Dear colleague,

A magnesium oxide cluster (MgO)₄ can be modelled with two structures, a compact cube and a flat eight-membered ring. Below I derive how their populations change with temperature, the temperature T* at which they are equal, and the trace this exchange leaves in the heat capacity. The route is the harmonic superposition approximation: each minimum of the potential energy gets its own harmonic partition function, and the contributions are added.

1. PREMISES

(a) The nuclei move classically on one potential energy surface V. Electronic and nuclear-spin multiplicities are the same for every structure and are left out, since a common constant factor changes neither populations nor heat capacity.

(b) The cluster is isolated from other clusters and has a canonical distribution at temperature T. Its centre of mass is at rest and its total angular momentum is zero, so Z counts internal motion.

(c) The thermally populated configurations lie close to minima of V. Around each minimum the energy is kept to second order in displacements and momenta. The Boltzmann factor has decayed before the region of another minimum begins, so each harmonic integral may be extended to infinity.

(d) No minimum has all its nuclei on one line, and every internal vibration has a positive frequency.

I write k for Boltzmann's constant, h for Planck's constant and N for the number of nuclei. The index a labels structures, and V_a is the potential energy at the bottom of minimum a.

2. ONE MINIMUM

Let nucleus i, of mass mᵢ, be displaced by uᵢ from its equilibrium position rᵢ. With the centre of mass at rest we have Σ mᵢuᵢ = 0. To first order in the displacements the angular momentum is Σ mᵢ rᵢ × (duᵢ/dt), so zero angular momentum together with a suitable choice of axes gives Σ mᵢ rᵢ × uᵢ = 0. These are six scalar conditions. They are independent because, in a non-linear structure, the three translations and three infinitesimal rotations are six independent displacements. There remain

κ = 3N − 6

internal coordinates.

At a minimum the first-order term of V vanishes. In the mass-weighted displacements √mᵢ uᵢ the kinetic energy is half the sum of the squared velocities, and the second-order term of V is a symmetric quadratic form. An orthogonal transformation diagonalises the latter and leaves the former unchanged. With normal coordinates Qⱼ, conjugate momenta Pⱼ and angular frequencies ωⱼ = 2πνⱼ, the energy becomes

H = V_a + ½ Σⱼ (Pⱼ² + ωⱼ²Qⱼ²), j = 1 … κ.

Classical phase space is counted in cells of size h per coordinate-momentum pair. Each mode therefore contributes

(1/h) ∫∫ exp[−(P² + ω²Q²)/2kT] dP dQ
= (1/h) √(2πkT) · √(2πkT)/ω
= 2πkT/(hω) = kT/(hν).

The cell size h agrees with quantum mechanics: an oscillator with its zero-point energy included has the partition function 1/[2 sinh(hν/2kT)], whose ratio to kT/(hν) tends to 1 as hν/kT → 0.

Let ν_a be the geometric mean frequency, ν_a = (ν₁ν₂…ν_κ)^(1/κ), where the factors are the mode frequencies of minimum a. The product over modes gives, for a single minimum,

z_a = exp(−V_a/kT) (kT/hν_a)^κ.

3. HOW MANY COPIES OF EACH MINIMUM

Give every nucleus a label. Exchanging the labels of two magnesium nuclei generally produces a different minimum of V with the same energy and the same frequencies. All such copies must be counted. Two labelled arrangements are the same copy if a translation and a proper rotation carry one into the other.

V is unchanged by any permutation of like nuclei and by inversion of all coordinates through the centre of mass. Let G be the group of these permutations, each taken with or without the inversion. For N_Mg magnesium and N_O oxygen nuclei it has 2 N_Mg! N_O! elements. The copies of structure a are the arrangements that G generates from one of them. By the orbit-stabiliser theorem, their number is the order of G divided by the number of elements of G that return the same copy.

That number is the order o_a of the point group, as the following correspondence shows.

– A point-group operation R carries each nucleus to a position held by a like nucleus. A relabelling then restores the original labels. Since R is either a proper rotation or a proper rotation times the inversion, this relabelling, taken without or with the inversion respectively, is an element of G that returns the same copy.

– Conversely, an element of G that returns the same copy does so up to a proper rotation. Combining the element's inversion, if it has one, with that rotation gives an operation that maps the structure onto itself, like nuclei onto like nuclei. This is a point-group operation.

– The correspondence is one-to-one. Distinct nuclei have distinct positions, so R fixes the permutation. In the other direction, two candidates for the rotation would differ by a proper rotation that leaves every nucleus in place, and for a non-linear structure this is the identity.

The number of copies is therefore

n_a = 2 N_Mg! N_O!/o_a.

For a cluster of N identical atoms the same argument gives 2 N!/o_a.

Now the two structures. Put the cube's nuclei on the diagonals through (±1, ±1, ±1), magnesium where the product of the three signs is +1 and oxygen where it is −1. The two species may lie at different distances from the centre. Permuting the axes (6 ways) and changing signs so that the product is kept (4 ways) gives 24 operations. There are no more, because an operation is fixed by how it permutes the four magnesium nuclei, and there are 4! such permutations. Hence o₁ = 24.

In the ring, magnesium and oxygen alternate at equal angles in a plane, each species at its own radius. Four rotations and four reflections within the plane preserve the species, and each can be combined with reflection through the plane. Hence o₂ = 16.

The formula gives n₁ = 48 cubes and n₂ = 72 rings. You can check both by hand. For the cube, the magnesium labels can be placed in two mirror-related ways that no proper rotation connects, and the oxygen labels then in 4! ways, which makes 2 · 4!. For the ring, hold one magnesium label fixed: the others can be placed in 3! · 4! ways, and turning the ring over identifies these in pairs, which makes 3! · 4!/2.

4. THE SUPERPOSITION SUM

By premise (c) the phase-space integral is the sum of the contributions of all minima. Collecting the equal copies,

Z = Σ_a (2 N_Mg! N_O!/o_a) exp(−V_a/kT) (kT/hν_a)^κ.

This Z is written for labelled nuclei. For indistinguishable like nuclei it is divided by N_Mg! N_O!, which is common to all terms and cancels from everything below. The probability p_a of finding structure a is its term divided by Z.

5. TWO STRUCTURES AND THEIR CROSSING

Let the cube be structure 1 and the ring structure 2, with ΔV = V₂ − V₁ > 0. In the ratio of the two terms the factors 2 N_Mg! N_O! and (kT/h)^κ cancel:

p₂/p₁ = g exp(−ΔV/kT), with g = (o₁/o₂)(ν₁/ν₂)^κ.

A lower point-group order o_a and a lower mean frequency ν_a each favour a structure. The frequency ratio enters with the power κ because each of the κ modes contributes one factor.

The populations are equal when g exp(−ΔV/kT) = 1. Taking the logarithm,

T* = ΔV/(k ln g) = ΔV / (k ln[(o₁/o₂)(ν₁/ν₂)^κ]).

This is a positive temperature if g > 1. If g ≤ 1, then p₂/p₁ < 1 at every finite temperature and there is no crossing.

6. HEAT CAPACITY

The mean internal energy is U = kT² d(ln Z)/dT. Differentiating one term of Z multiplies it by V_a/(kT²) + κ/T. Therefore

U = Σ_a p_a (V_a + κkT) = V₁ + p₂ΔV + κkT,

where p₁ + p₂ = 1 was used. From ln(p₂/p₁) = ln g − ΔV/kT we get

d ln(p₂/p₁)/dT = ΔV/(kT²).

Since p₁ = 1 − p₂, the left side is also (dp₂/dT)/(p₁p₂), so that

dp₂/dT = p₁p₂ ΔV/(kT²).

With ΔV and the frequencies held constant, the heat capacity Cv = dU/dT is

Cv = κk + ΔV² p₁p₂/(kT²).

The first term is the baseline of κ classical oscillators. The second comes from the exchange between structures. At T* we have p₁ = p₂ = ½, and the excess over the baseline is

Cv(T*) − κk = ΔV²/(4kT*²) = k (ln g)²/4.

7. WHERE THE HUMP PEAKS

If you look for T* in a calorimetric curve, note that the maximum lies elsewhere. Put x = ΔV/kT and L = ln g, with L > 0. Then p₂/p₁ = exp(L − x), so p₁p₂ = 1/[4 cosh²((x − L)/2)], and the excess is

ΔC = k x²/[4 cosh²((x − L)/2)].

Setting the derivative of ln ΔC with respect to x to zero gives

2/x = tanh((x − L)/2).

The left side is positive, so a solution needs x > L. In that range the left side falls and the right side rises. At x = L the left side is the larger, and for x → ∞ the right side is. There is therefore one solution, x_m. The derivative changes there from positive to negative, so it is a maximum. Because x_m > L, its temperature T_m = ΔV/(k x_m) lies below T*. Using 1/cosh² = 1 − tanh² = 1 − 4/x_m², the height of the hump is

ΔC(T_m) = k (x_m²/4 − 1).

8. NUMBERS FOR THE CUBE AND THE RING

Consider a model (MgO)₄ cluster whose minima are the cube and the ring described above. I assume an energy gap ΔV = 1 eV and geometric mean wavenumbers of 450 cm⁻¹ for the cube and 350 cm⁻¹ for the ring. These three values are assumed parameters, so the results belong to the model. Wavenumbers become frequencies on multiplication by the speed of light, which cancels from the ratio ν₁/ν₂.

With N = 8 we have κ = 18. The two contributions to ln g are

symmetry: ln(o₁/o₂) = 0.405
vibrations: κ ln(ν₁/ν₂) = 4.52

Their sum is ln g = 4.93, or g = 138. The vibrational part is the larger. The crossing temperature is

T* = ΔV/(k ln g) = 2354 K.

At T* the ratio kT*/(hν₁) is 3.64, so the thermal energy exceeds the mean vibrational quantum of the stiffer structure.

At 1500 K the formula for p₂/p₁ gives a ring population p₂ = 0.0569. At T* it is one half.

The baseline heat capacity is 18 k per cluster. At T* the exchange adds (ln g)²/4 = 6.07 k, for a total of 24.1 k. The condition of section 7 gives x_m = 5.67, which places the maximum at T_m = 2048 K with an excess of 7.03 k.

The exchange between structures adds ΔV²p₁p₂/(kT²) to the heat capacity, and this excess peaks below T*. It is plotted in units of k against temperature, with ΔV = 1 eV and mean wavenumbers of 450 cm⁻¹ for the cube and 350 cm⁻¹ for the ring held fixed. The hump has its top at T_m and is already falling at T*, where the populations are equal.

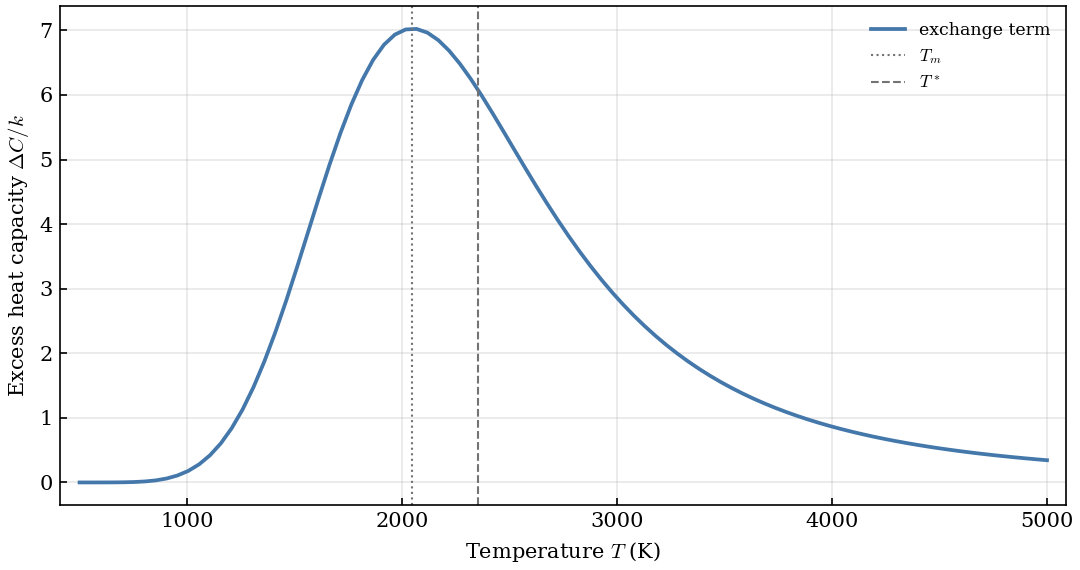

One more number tells you how well the frequencies must be known. If ν₂ is raised by a small fraction δ, ln g falls by κδ to first order, and T* rises by the fraction κδ/ln g. Here κ/ln g = 3.65, so a one percent change in the ring's mean frequency moves T* by about 3.65 percent.